GROSZKOWSKI FREQUENCY SHIFT FROM CURRENT HARMONICS

Statement

A memoryless active device drives a parallel tank made of an inductance L, a capacitance C and a resistance R. Let ω₀ = 1/√(LC) be the tank resonance, Q = ω₀RC = R/(ω₀L) its quality factor, and ω the angular frequency of the steady oscillation. Let Iₙ be the n-th harmonic of the current that enters the tank. To leading order in 1/Q², the oscillation lies below ω₀ by the fraction

(ω₀ − ω)/ω₀ = (1/(2Q²)) Σₙ≥₂ [n²/(n² − 1)] |Iₙ/I₁|².   (1)

The remainder is of order 1/Q⁴. Behind (1) stands a relation that holds at any Q, written with the voltage harmonics Vₙ:

ω²/ω₀² = Σₙ≥₁ |Vₙ|² / Σₙ≥₁ n²|Vₙ|².   (2)

Every term with n ≥ 2 is weighted more heavily in the denominator than in the numerator. Hence ω < ω₀ whenever the voltage contains any harmonic beyond the fundamental.

Premises and conventions

P1. L, C and R are constant and connected in parallel. All tank loss is in R.

P2. The device delivers the current i = f(v) into the tank, where v is the instantaneous tank voltage. The function f is single-valued and piecewise continuous with finite jumps. It contains no delay and no stored charge; any constant device capacitance is counted in C.

P3. The oscillation is periodic with period T = 2π/ω. The voltage v is continuous and piecewise continuously differentiable, and it passes the jump voltages of f at finitely many instants per period. The fundamental current I₁ is not zero.

P4. For the expansion that leads to (1), a family of oscillations with growing Q is considered. Along it ω/ω₀ → 1, and the harmonic content S = Σₙ≥₂ |Iₙ/I₁|² stays bounded.

Relation (2) uses P1 to P3. Formula (1) uses P4 in addition.

Harmonics are peak phasors: v(t) = Re Σ Vₙ exp(jnωt), and likewise for the current, with j² = −1. Angle brackets ⟨ ⟩ denote the mean over one period, and a prime denotes the time derivative. The abbreviations are

x = ω/ω₀,  aₙ = |Iₙ/I₁|,  rₙ = |Vₙ/V₁|,  W = Σₙ≥₂ [n²/(n² − 1)] aₙ².

Since n²/(n² − 1) ≤ 4/3 for n ≥ 2, W is finite whenever S is finite.

Proof

Step 1. Circuit equations

The device current divides among the three tank branches:

i = Cv′ + v/R + i_L,  L i_L′ = v.   (3)

The inductor current i_L is periodic, so the mean of its derivative is zero. The second equation then gives ⟨v⟩ = 0, and the Fourier series of v starts at n = 1.

Step 2. A memoryless device gives a zero loop integral

Define F(v) as the integral of f from 0 to v. F is continuous, and away from the finitely many jump instants the chain rule gives

dF(v(t))/dt = f(v) v′ = i v′.

Integration over one period yields F(v(T)) − F(v(0)), which is zero because v returns to its starting value. Therefore

⟨i v′⟩ = 0.   (4)

Geometrically, the point (v, i) moves back and forth on a single curve and encloses no area.

Step 3. The loop integral fixes the frequency

Multiply the first equation of (3) by v′ and average:

⟨i v′⟩ = C⟨v′²⟩ + ⟨v v′⟩/R + ⟨i_L v′⟩.

The middle term vanishes, because v v′ is the derivative of the periodic function v²/2. In the last term, integration by parts over a period leaves no boundary contribution, so

⟨i_L v′⟩ = −⟨i_L′ v⟩ = −⟨v²⟩/L.

With (4), the average becomes C⟨v′²⟩ = ⟨v²⟩/L, or

⟨v′²⟩ = ω₀²⟨v²⟩.   (5)

Parseval's theorem gives ⟨v²⟩ = ½ Σ |Vₙ|². The harmonics of v′ are jnωVₙ, so ⟨v′²⟩ = ½ ω² Σ n²|Vₙ|². Inserting both into (5) proves (2).

Dividing numerator and denominator of (2) by |V₁|² and subtracting the ratio from 1 gives the form needed below:

1 − x² = Σₙ≥₂ (n² − 1) rₙ² / (1 + Σₙ≥₂ n² rₙ²).   (6)

Step 4. Voltage harmonics from current harmonics

The n-th Fourier component of (3) reads

Iₙ = [1/R + j(nωC − 1/(nωL))] Vₙ.

From the definitions of Q and x, RωC = Qx and R/(ωL) = Q/x. The squared magnitude is therefore

|Vₙ|² = R²|Iₙ|² / [1 + Q²(nx − 1/(nx))²].   (7)

Dividing (7) by its own case n = 1 gives

rₙ² = aₙ² [1 + Q²(x − 1/x)²] / [1 + Q²(nx − 1/(nx))²].   (8)

Equations (6) and (8) together give a condition that x must satisfy for given Q and given current ratios aₙ, without an expansion.

Step 5. The shift is of order 1/Q²

Write u = 1 − x². By (6), u ≥ 0, and by P4, u → 0. Take Q large enough that x ≥ 3/4. For n ≥ 2 this means nx ≥ 3/2, hence 1/(nx)² ≤ 4/9 and

nx − 1/(nx) = nx[1 − 1/(nx)²] ≥ (5/9)nx ≥ (5/12)n ≥ n/3.

The denominator of (8) is then at least Q²n²/9. Since (x − 1/x)² = u²/x² ≤ (16/9)u²,

(n² − 1) rₙ² ≤ 9aₙ² [1/Q² + (16/9)u²].

The denominator of (6) is at least 1. Summation over n therefore gives

u ≤ 9S/Q² + 16Su².

Because S is bounded and u → 0, the product 16Su eventually falls below 1/2. The last term is then at most u/2, and

u ≤ 18S/Q².   (9)

So 1 − x² is of order 1/Q².

Step 6. The leading term

By (9), Q²(x − 1/x)² = Q²u²/x² is of order 1/Q². The numerator bracket in (8) is thus 1 + O(1/Q²).

In the denominator of (8), replacing x by 1 changes nx − 1/(nx) by n(1 − x) + (1/n)(1/x − 1) in magnitude. Relative to n − 1/n, which is at least 3n/4, this change is of order 1/Q² uniformly in n. Dropping the 1 beside Q²(n − 1/n)² also causes a relative change of order 1/Q², since (n − 1/n)² ≥ 9/4. With (n − 1/n)² = (n² − 1)²/n², the result is

rₙ² = aₙ² n² / [Q²(n² − 1)²] · [1 + O(1/Q²)].   (10)

Multiplication by n² − 1 cancels one of the two factors in the denominator:

Σₙ≥₂ (n² − 1) rₙ² = W/Q² + O(1/Q⁴).

The sum Σ n²rₙ² in the denominator of (6) is of order 1/Q² and changes the quotient at order 1/Q⁴. Hence

1 − x² = W/Q² + O(1/Q⁴).

Finally 1 − x = (1 − x²)/(1 + x), and 1 + x = 2 + O(1/Q²). This gives

1 − x = W/(2Q²) + O(1/Q⁴),

which is (1).

Consequence: phase of the fundamental

At the fundamental the tank impedance is R/[1 + jQ(x − 1/x)]. The voltage V₁ therefore leads the current I₁ by an angle φ with

tan φ = Q(1/x − x) = Q(1 − x²)/x.   (11)

For x < 1 this angle is positive, and the tank is inductive at ω. To leading order φ = W/Q. A device whose instantaneous current depends on the instantaneous voltage alone can thus have a fundamental current that is out of phase with the fundamental voltage. The harmonics produce this phase, and the frequency shift is the detuning at which the tank supplies it.

A case solvable at finite Q: the hard limiter

Let the device switch a constant current of magnitude Iₛ > 0 according to the sign of the voltage: i = Iₛ for v > 0 and i = −Iₛ for v < 0. This is a memoryless device in the sense of P2.

Between two switching instants i is constant. Differentiating the first equation of (3) and using the second gives

v″ + (ω₀/Q) v′ + ω₀² v = 0.

For Q > 1/2, the solution that starts from zero at a switching instant t = 0 is

v = A exp(−γt) sin(ω_d t),  γ = ω₀/(2Q),  ω_d = √(ω₀² − γ²).   (12)

With A > 0 it stays positive until t = π/ω_d, where it reaches zero and the device switches. Continue it by v(t + π/ω_d) = −v(t).

The inductor current must be continuous at the switching instant. As i jumps by 2Iₛ there, Cv′ must jump by 2Iₛ as well. Just after t = 0 the slope is Aω_d. Just before, by the continuation rule, it is Aω_d q with q = exp(−πγ/ω_d) < 1. The condition is

CAω_d(1 − q) = 2Iₛ,

and it fixes a positive amplitude A. All circuit equations are then satisfied. The half-period is π/ω_d, so the oscillation frequency is

ω = ω_d = ω₀ √(1 − 1/(4Q²)).   (13)

Formula (1) must reproduce the leading term of (13). The current is a square wave, whose n-th harmonic has magnitude 4Iₛ/(πn) for odd n and zero for even n. Thus aₙ = 1/n for odd n, and

W = Σ 1/(n² − 1) over n = 3, 5, 7, …

With n = 2k + 1, the term is 1/[4k(k + 1)] = ¼[1/k − 1/(k + 1)]. The first m terms telescope to

¼ · m/(m + 1),   (14)

and the limit is W = 1/4. Formula (1) then gives

(ω₀ − ω)/ω₀ = 1/(8Q²).   (15)

Expanding the square root in (13) gives the same leading term, 1/(8Q²).

The phase (11) also follows in closed form. Equation (13) gives 1 − x² = 1/(4Q²), and therefore tan φ = 1/(4Qx).

Numerical illustration: a low-Q millimetre-wave oscillator

Consider a model oscillator with tank resonance f₀ = ω₀/(2π) = 60 GHz and an assumed loaded quality factor Q = 3. Its active device is taken to be the hard limiter above, so the third harmonic of the current is one third of the fundamental. The results below belong to this model.

Leading-order shift. Equation (15) gives a fractional lowering of 1.39 %, which is 833 MHz. The predicted oscillation frequency is 59.167 GHz.

Contributions of the harmonics. Each odd harmonic lowers the frequency by f₀/[2Q²(n² − 1)]:

n = 3: 417 MHz
n = 5: 139 MHz
n = 7: 69.4 MHz

By (14), the third harmonic alone supplies half of the leading-order shift, and these three harmonics together supply three quarters. A calculation cut off after the third harmonic would miss the other half.

Finite-Q result. Equation (13) gives an oscillation frequency of 59.161 GHz, a lowering of 839 MHz. The leading-order formula thus understates the shift by 5.9 MHz, or 0.70 % of the shift.

The plot below shows the fractional lowering of the hard limiter's frequency against Q, from the finite-Q result (13), from the leading-order formula (15), and from the third-harmonic term of (15) alone. The leading-order line merges with the finite-Q curve as Q grows and falls visibly below it only when Q approaches 1/2. The third-harmonic line stays at half the leading-order value for every Q, so a higher Q does not repair the truncation.

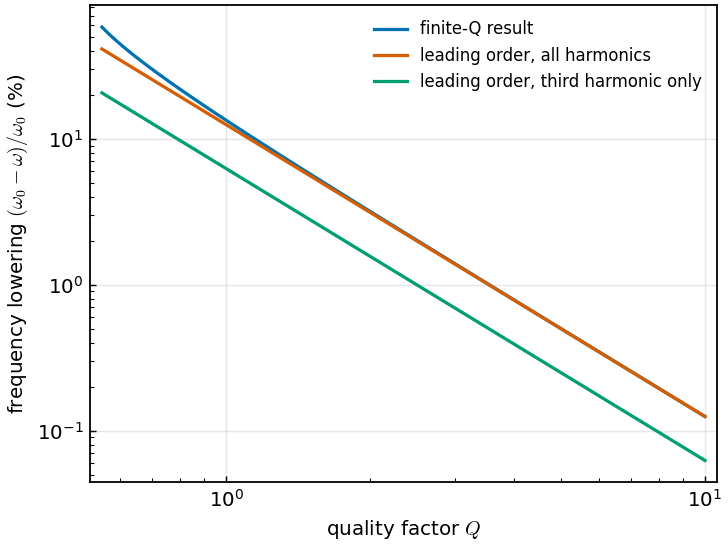

Voltage waveform and phase. From (8) with x from (13), the third voltage harmonic is 4.22 % of the fundamental. The fundamental voltage leads the fundamental current by 4.83 degrees.

Retuning. Multiply both L and C by x = 0.9860 and keep R. The ratio C/L is unchanged, so Q = R√(C/L) and hence x are unchanged, while the tank resonance rises to f₀/x. The oscillation then runs at x · f₀/x = f₀ = 60 GHz.